# Choosing a gate insulator when most of the charge is trapped

In a disordered semiconductor, most electrons that a gate draws into the film fall into traps, and only the free ones carry current. Suppose a thin-film transistor must deliver 10 nA at 250 K, with 6 V on the gate (counted from flat band) and a small, fixed drain voltage. Which gate capacitance per area, $C_i$, should we order? The figure answers this for a model film with values close to those of an organic semiconductor, with ohmic contacts and traps in equilibrium.

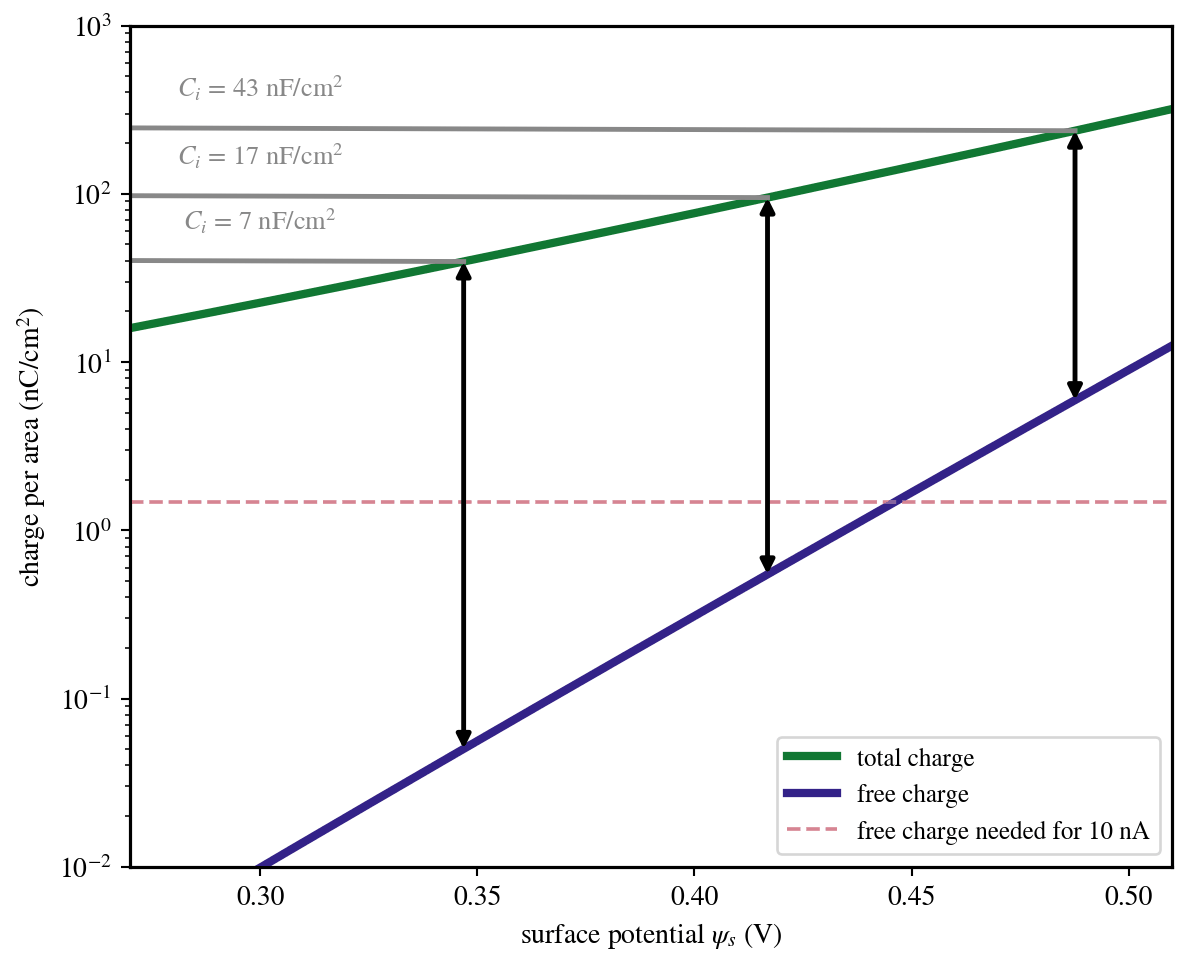

The surface potential $\psi_s$ is the band bending at the insulator. Each grey line is the charge that the gate supplies, $C_i(6\ \text{V}-\psi_s)$; where it meets the green curve, the transistor settles. The black arrow then drops to the free charge.

To design, go the other way. Start where the dashed line meets the dark blue curve, climb straight up to green, and read the total charge. About 5.6 V remains across the insulator, so

$$C_i=\frac{\text{total charge}}{5.6\ \text{V}}\approx 25\ \text{nF/cm}^2 .$$

Now compare the middle and right arrows. Their upper ends differ by a factor of 2.5, their lower ends by about 11. The arrows shorten because the trap levels are spread over an energy range wider than $k_BT$: as bending brings the band edge closer to the Fermi level, the free electrons multiply faster than the trapped ones. Between these two devices the current therefore grows roughly as $C_i^{\,2.6}$, since $\ln 11/\ln 2.5\approx 2.6$.

This power shows what a small shortfall in capacitance costs. If the capacitance comes out 10 % low, the current falls to $0.9^{2.6}\approx 0.76$ of its planned value, a loss of about a quarter. To keep 10 nA even then, the capacitance must still reach 25 nF/cm² when it is 10 % low, so order $25/0.9\approx 28$ nF/cm². In silicon dioxide, with relative permittivity 3.9, that means a layer about 120 nm thick.

Cost: the run behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
